# Building a nonlocal self-energy operator, one symmetry block at a time

The goal is an energy-independent Hermitian operator $h$ that acts on one electron and gives prescribed self-energy matrix elements, diagonal and off-diagonal, between hydrogenic states. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

**States.** The functions $\psi_i$ are orthonormal bound solutions of the Dirac equation in the Coulomb field of a point nucleus of charge number $Z$, with energies $e_i$. The quantum number $\kappa=(-1)^{j+l+1/2}(j+\tfrac12)$ labels their symmetry, so $p_{1/2}$ has $\kappa=1$ and $p_{3/2}$ has $\kappa=-2$. For each $\kappa$ we choose $d$ states with different principal quantum numbers, hence with different energies.

**Self-energy.** $\Sigma(E)$ is the Hermitian part of the renormalised one-loop self-energy operator in the same Coulomb field. It is invariant under rotations and parity. We assume that its matrix elements between the chosen states continue analytically into a region around the energies $e_i$, and that $\Sigma$ and its energy derivative are small there. The target matrix is derived to first order in $\Sigma$.

**Building blocks.** $V_{\rm loc}$ is a real radial potential, which may differ from one $\kappa$ to the next. The projector functions $\phi_1,\dots,\phi_d$ are square-integrable and have the angular form of their block.

**Notation.** $A^\dagger$ is the conjugate transpose of $A$. Inner products are antilinear in the left function. Inside a block we use the $d\times d$ matrices

$$D_{ik}=\langle\phi_i|\psi_k\rangle,\qquad V_{ik}=\langle\psi_i|V_{\rm loc}|\psi_k\rangle .$$

The Lamb-shift operator is the sum of $h$ and the one-loop vacuum-polarisation potential. The latter is already a local, energy-independent operator, so the construction concerns $h$.

## 2. Why one block at a time is enough

**Predict.** Which elements $\langle\psi_i|\Sigma(E)|\psi_k\rangle$ vanish by symmetry?

Rotation invariance makes the element zero unless $j$ and its projection $m$ agree on both sides. Parity invariance then requires equal parity. Since $j$ and parity together fix $\kappa$, elements between different $\kappa$ vanish. By the Wigner–Eckart theorem for a scalar operator, the surviving elements do not depend on $m$.

It therefore suffices to build $h$ for one $\kappa$ and one $m$, to use the same coefficients for every $m$, and to add the blocks. From here on, indices run over the $d$ states of one block.

## 3. Which matrix should be reproduced?

On the diagonal, first-order perturbation theory gives the shift $\langle\psi_i|\Sigma(e_i)|\psi_i\rangle$. Off the diagonal there are two candidate energies, $e_i$ and $e_k$.

**Predict.** Which combination of $\Sigma_{ik}(e_i)$ and $\Sigma_{ik}(e_k)$ belongs in a Hermitian effective Hamiltonian?

Let $\epsilon={\rm diag}(e_1,\dots,e_d)$. To first order in $\Sigma$, coupling to states outside the block's chosen space drops out, since it enters at second order. The Green function in that space is

$$g(E)=L(E)^{-1},\qquad L(E)=E-\epsilon-\Sigma(E).$$

Let a counterclockwise contour $\Gamma$ enclose all the $e_i$ and no singularity of $\Sigma_{ik}(E)$. For small $\Sigma$, it encloses $d$ simple real poles $E_n$ of $g$, one growing out of each $e_i$.

Near $E_n$, one eigenvalue $\mu(E)$ of the Hermitian matrix $L(E)$ passes through zero. If $v_n$ is its unit eigenvector at $E_n$, the slope is $\mu'(E_n)=v_n^\dagger L'(E_n)v_n$. This slope is positive because $L'=1-\Sigma'$ and $\Sigma'$ is small. The residue of $g$ is then $u_nu_n^\dagger$ with $u_n=v_n/\sqrt{\mu'(E_n)}$.

Collect the $u_n$ as columns of a matrix $U$ and put $\Lambda={\rm diag}(E_1,\dots,E_d)$. Two contour integrals follow:

$$P=\frac1{2\pi i}\oint_\Gamma g\,dE=UU^\dagger,\qquad K=\frac1{2\pi i}\oint_\Gamma E\,g\,dE=U\Lambda U^\dagger .$$

For $\Sigma=0$ we have $P=1$, so $P$ stays invertible for small $\Sigma$. The square matrix $W=P^{-1/2}U$ obeys $WW^\dagger=P^{-1/2}PP^{-1/2}=1$ and is unitary. Therefore

$$H=P^{-1/2}KP^{-1/2}=W\Lambda W^\dagger$$

is Hermitian and has the eigenvalues $E_n$.

Now expand to first order. With $g=g_0+g_0\Sigma g_0$ and $(g_0)_{ik}=\delta_{ik}/(E-e_i)$, the residue theorem gives for $i\ne k$

$$P^{(1)}_{ik}=\frac{\Sigma_{ik}(e_i)-\Sigma_{ik}(e_k)}{e_i-e_k},\qquad
K^{(1)}_{ik}=\frac{e_i\Sigma_{ik}(e_i)-e_k\Sigma_{ik}(e_k)}{e_i-e_k}.$$

Since $P^{-1/2}=1-\tfrac12P^{(1)}$ to this order and $K^{(0)}=\epsilon$,

$$H^{(1)}_{ik}=K^{(1)}_{ik}-\tfrac12(e_i+e_k)P^{(1)}_{ik}.$$

The coefficient of $\Sigma_{ik}(e_i)$ is $[e_i-\tfrac12(e_i+e_k)]/(e_i-e_k)=\tfrac12$. The coefficient of $\Sigma_{ik}(e_k)$ is $[-e_k+\tfrac12(e_i+e_k)]/(e_i-e_k)=\tfrac12$.

For $i=k$ the pole is double. Then $P^{(1)}_{ii}=\Sigma_{ii}'(e_i)$ and $K^{(1)}_{ii}=\Sigma_{ii}(e_i)+e_i\Sigma_{ii}'(e_i)$, so the derivative cancels in $H^{(1)}_{ii}$. Both cases are contained in

$$\boxed{S_{ik}=\tfrac12\langle\psi_i|\Sigma(e_i)+\Sigma(e_k)|\psi_k\rangle}$$

This is the target matrix. Exchanging $i$ and $k$ and conjugating leaves the half-sum unchanged because $\Sigma(e_i)$ and $\Sigma(e_k)$ are Hermitian. Hence $S=S^\dagger$.

## 4. Solving for the coefficients

Take a local part plus a finite-rank nonlocal part:

$$h=V_{\rm loc}+\sum_{j,l=1}^{d}|\phi_j\rangle B_{jl}\langle\phi_l| .$$

The demand is $\langle\psi_i|h|\psi_k\rangle=S_{ik}$ for all $i,k$ in the block.

**Predict.** Write this demand as a matrix equation. Where does the conjugate transpose go?

Insert the ansatz:

$$V_{ik}+\sum_{j,l}\langle\psi_i|\phi_j\rangle B_{jl}\langle\phi_l|\psi_k\rangle=S_{ik}.$$

The right overlap is $D_{lk}$. The left overlap is $\langle\psi_i|\phi_j\rangle=\overline{D_{ji}}=(D^\dagger)_{ij}$. So

$$V+D^\dagger BD=S .$$

Assume $\det D\neq0$. Multiplying by $(D^\dagger)^{-1}$ from the left and by $D^{-1}$ from the right gives

$$\boxed{B=(D^\dagger)^{-1}\,[\,S-V\,]\,D^{-1}}$$

With real radial functions $D$ is real, and the formula becomes $B=(D^{T})^{-1}[S-V]D^{-1}$. The $V$ in the bracket is the matrix of the local potential between the hydrogenic states.

Each step can be reversed, so this $B$ meets all $d^2$ conditions. It is also the sole solution for the given $\phi_i$ and $V_{\rm loc}$: if $B$ and $B'$ both solve the equation, then $D^\dagger(B-B')D=0$, and invertibility of $D$ gives $B=B'$.

**Predict.** What goes wrong if $\det D=0$?

There is then a vector $c\ne0$ with $Dc=0$. The state $\sum_kc_k\psi_k$ is orthogonal to every projector function, so the nonlocal part annihilates it for any choice of $B$. The equation $V+D^\dagger BD=S$, applied to $c$, reduces to $(S-V)c=0$. Unless the local potential happens to satisfy this by itself, no solution exists.

## 5. Is the operator Hermitian?

**Predict.** Which properties of $S$ and $V$ do you need?

$S$ is Hermitian by section 3, and $V$ is Hermitian because $V_{\rm loc}$ is real. Taking the conjugate transpose of $B$ reverses the order of its factors:

$$B^\dagger=(D^{-1})^\dagger\,[S-V]^\dagger\,\big((D^\dagger)^{-1}\big)^\dagger=(D^\dagger)^{-1}[S-V]D^{-1}=B .$$

The adjoint of $\sum_{jl}|\phi_j\rangle B_{jl}\langle\phi_l|$ is $\sum_{jl}|\phi_l\rangle\overline{B_{jl}}\langle\phi_j|$. Renaming the indices and using $\overline{B_{lj}}=B_{jl}$ returns the original sum. Both parts of $h$ are therefore Hermitian.

## 6. What is fixed, and what remains free?

**Inside the chosen space.** Let $u=\sum_ia_i\psi_i$ and $v=\sum_kc_k\psi_k$. Linearity gives

$$\langle u|h|v\rangle=\sum_{ik}\overline{a_i}\,S_{ik}\,c_k=a^\dagger Sc .$$

Reproducing all elements of $S$ thus fixes $\langle u|h|v\rangle$ for all superpositions $u$ and $v$ of the chosen states, whatever the $\phi_i$ and $V_{\rm loc}$.

**Mixing the projectors.** Replace the row $\Phi=(\phi_1,\dots,\phi_d)$ by $\Phi'=\Phi T$ with an invertible matrix $T$.

**Predict.** Does $h$ change?

The overlaps become $D'=T^\dagger D$. The boxed formula then gives

$$B'=(D^\dagger T)^{-1}[S-V](T^\dagger D)^{-1}=T^{-1}B\,(T^\dagger)^{-1}.$$

In the operator, $\Phi'B'\Phi'^\dagger=\Phi T\,T^{-1}B(T^\dagger)^{-1}\,T^\dagger\Phi^\dagger=\Phi B\Phi^\dagger$. So $h$ depends on the space spanned by the projector functions, and not on their normalisation or on the basis chosen in that space.

A useful choice is $T=(D^\dagger)^{-1}$. It gives $D'=D^{-1}D=1$ and $B'=S-V$. The new projectors $\tilde\phi_i$ obey $\langle\tilde\phi_i|\psi_k\rangle=\delta_{ik}$, and

$$h=V_{\rm loc}+\sum_{ik}|\tilde\phi_i\rangle\,(S-V)_{ik}\,\langle\tilde\phi_k| .$$

In this form the nonlocal part is visibly the correction for whatever the local potential misses.

**Outside the chosen space.** For a general function $\chi$ of the same block, put $b_i=\langle\phi_i|\chi\rangle$. Then

$$\langle\chi|h|\chi\rangle=\langle\chi|V_{\rm loc}|\chi\rangle+b^\dagger Bb .$$

No condition of section 4 fixes this number. It is an extrapolation that depends on the projector space and on the local potential.

## 7. Illustration: the $p_{1/2}$ and $p_{3/2}$ blocks of bismuth

Consider one Bi nucleus of a bismuth contact layer, modelled as a point charge with $Z=$ 83. Each block contains the states $n=2$ and $n=3$, so $d=2$. Index 1 stands for $n=2$ and index 2 for $n=3$.

**Radial functions.** Let $G/r$ and $iF/r$ be the upper and lower radial amplitudes, $\zeta=\alpha Z$, $t=Zr/a_0$, and $\varepsilon=e/(m_ec^2)$ with the rest energy included. The radial Dirac equations are

$$\frac{dG}{dt}=-\frac{\kappa}{t}G+\Big(\frac{1+\varepsilon}{\zeta}+\frac{\zeta}{t}\Big)F,\qquad
\frac{dF}{dt}=\frac{\kappa}{t}F+\Big(\frac{1-\varepsilon}{\zeta}-\frac{\zeta}{t}\Big)G .$$

With $n_r=n-|\kappa|$, $\gamma=\sqrt{\kappa^2-\zeta^2}$, $N=\sqrt{(n_r+\gamma)^2+\zeta^2}$, $\varepsilon=(n_r+\gamma)/N$ and $y=2t/N$, the bound solutions are

$$G=C\,y^\gamma e^{-y/2}\sqrt{1+\varepsilon}\,\big[(N-\kappa)M_{n_r}-n_rM_{n_r-1}\big],$$
$$F=-C\,y^\gamma e^{-y/2}\sqrt{1-\varepsilon}\,\big[(N-\kappa)M_{n_r}+n_rM_{n_r-1}\big],$$
$$M_q=\sum_{s=0}^{q}\binom qs\frac{(-y)^s}{(2\gamma+1)(2\gamma+2)\cdots(2\gamma+s)} .$$

The product in the denominator is 1 for $s=0$, and the terms with $M_{n_r-1}$ are absent for $n_r=0$. The constant $C>0$ follows from $\int_0^\infty(G^2+F^2)\,dt=1$. With these phases, $G_1$ and $G_2$ have the same sign close to the nucleus in each block. This convention gives the sign of $S_{12}$ a definite meaning.

**Target matrix.** Write

$$S_{ik}=E_0\,\frac{f_{ik}}{(n_in_k)^{3/2}},\qquad E_0=\frac{\alpha}{\pi}\,\zeta^4m_ec^2 .$$

The dimensionless $f_{ik}$ are assumed model parameters. For $p_{1/2}$ they are $f_{11}=$ 0.12, $f_{12}=$ 0.13, $f_{22}=$ 0.14. For $p_{3/2}$ they are $f_{11}=$ 0.21, $f_{12}=$ 0.22, $f_{22}=$ 0.23. All energies below are results of this model. The scale is $E_0=$ 160 eV.

**Local potential and projectors.** Choose $V_{\rm loc}=A_\kappa e^{-r/\lambda}$ with $\lambda=\hbar/(m_ec)$. Since $r/\lambda=t/\zeta$,

$$V_{ik}=A_\kappa\int_0^\infty e^{-t/\zeta}(G_iG_k+F_iF_k)\,dt .$$

Fix $A_\kappa$ by $V_{11}=S_{11}$. For the projectors, damp the hydrogenic functions with $e^{-t}$, keeping the upper component of the first and the lower component of the second:

$$\phi_1\leftrightarrow(e^{-t}G_1,\,0),\qquad \phi_2\leftrightarrow(0,\,e^{-t}F_2).$$

**Predict.** Which integrals form the two rows of $D$?

The first row contains upper components and the second row lower components:

$$D_{1k}=\int_0^\infty e^{-t}G_1G_k\,dt,\qquad D_{2k}=\int_0^\infty e^{-t}F_2F_k\,dt .$$

A scale-free measure of invertibility is $\eta=\det D/(D_{11}D_{22})$, which must differ from zero. Evaluating the integrals and the boxed formula for $B$ gives:

| Quantity | $p_{1/2}$ | $p_{3/2}$ |
|---|---|---|
| $S_{11}$ (eV) | 2.40 | 4.19 |
| $S_{12}$ (eV) | 1.41 | 2.39 |
| $S_{22}$ (eV) | 0.828 | 1.36 |
| $A_\kappa$ (eV) | 116 | 457 |
| $S_{12}-V_{12}$ (eV) | 0.122 | 0.0345 |
| $S_{22}-V_{22}$ (eV) | 0.122 | 0.0191 |
| $\eta$ | 0.122 | 0.223 |
| $B_{11}$ (keV) | −0.949 | −1.02 |
| $B_{12}$ (keV) | 3.91 | 52.2 |
| $B_{22}$ (keV) | 59.8 | −2530 |

The entries of $B$ refer to the projectors as normalised above. By section 6, rescaling the projectors changes these entries but leaves $h$ unchanged.

**A check inside the space.** Take $u=(3\psi_1+4\psi_2)/5$.

**Predict.** What is $\langle u|h|u\rangle$ in terms of $S$?

Section 6 gives $(9S_{11}+24S_{12}+16S_{22})/25$, which is 2.75 eV for $p_{1/2}$ and 4.68 eV for $p_{3/2}$. Integrating $V_{\rm loc}$ over $u$ and adding $b^TBb$, with the overlaps $b_i=\langle\phi_i|u\rangle$ integrated directly, gives 2.75 eV and 4.68 eV. The off-diagonal element contributes through $24S_{12}/25$, so this check tests it together with the diagonal ones.

The full operator $h$ is compared with $V_{\rm loc}$ alone in the $p_{1/2}$ superpositions $u=\cos\theta\,\psi_1+\sin\theta\,\psi_2$, with $Z=$ 83 and the $f_{ik}$, $\lambda$ and $A_\kappa$ given above held fixed. The curves meet at $\theta=0$, where $V_{11}=S_{11}$, and their separation elsewhere is the contribution of the nonlocal part. At the marked superposition, the one used in the check, this part adds 0.195 eV.

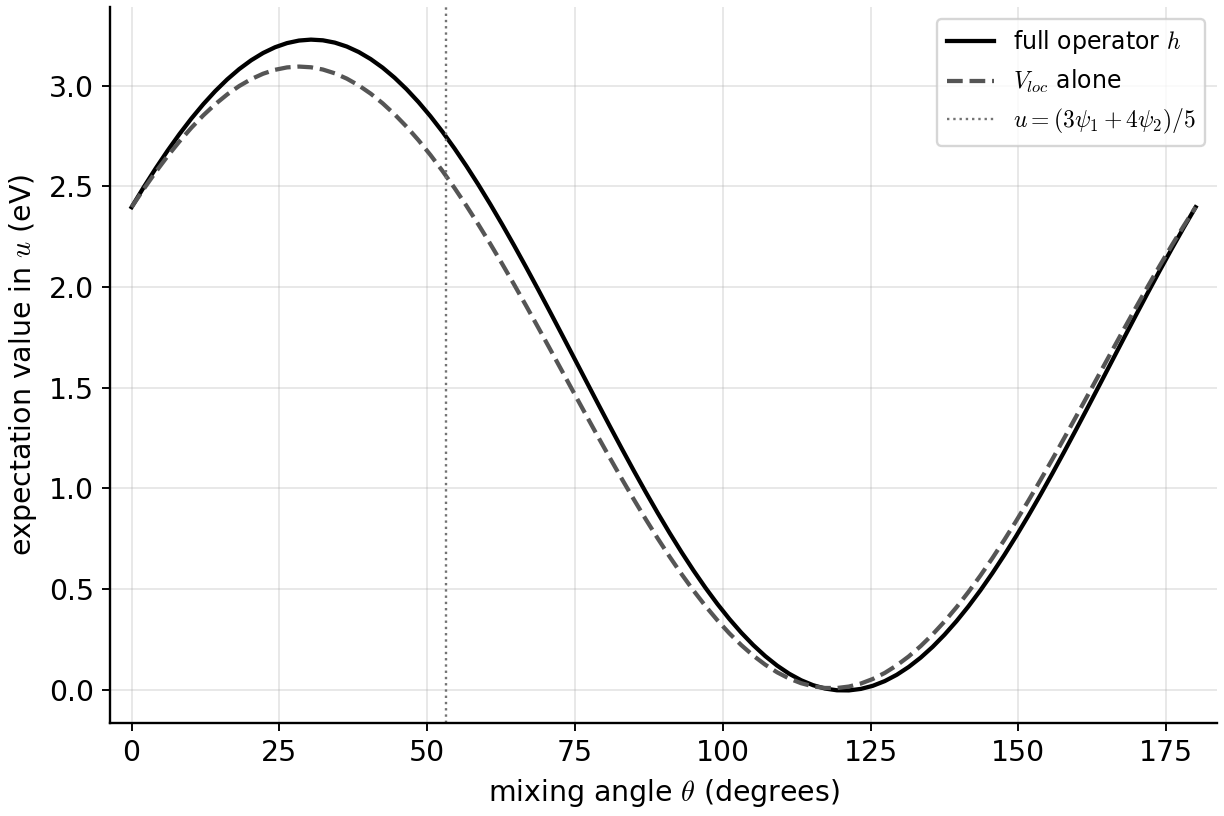

**A step outside the space.** Now let $\chi$ be the hydrogenic state with $n=4$, which took no part in the construction. The last formula of section 6 gives

- for $4p_{1/2}$, a shift of 0.355 eV, equivalent to $f=$ 0.142;
- for $4p_{3/2}$, a shift of 0.583 eV, equivalent to $f=$ 0.234.

Here $f$ is the shift multiplied by $n^3/E_0$, with $n=4$. The self-energy operator therefore changes the model's splitting $e(4p_{3/2})-e(4p_{1/2})$ by 0.228 eV to first order. The values for $n=2$ and $n=3$ are built in through $S$, while those for $n=4$ are extrapolations from $S$ that depend on the chosen projectors and local potential.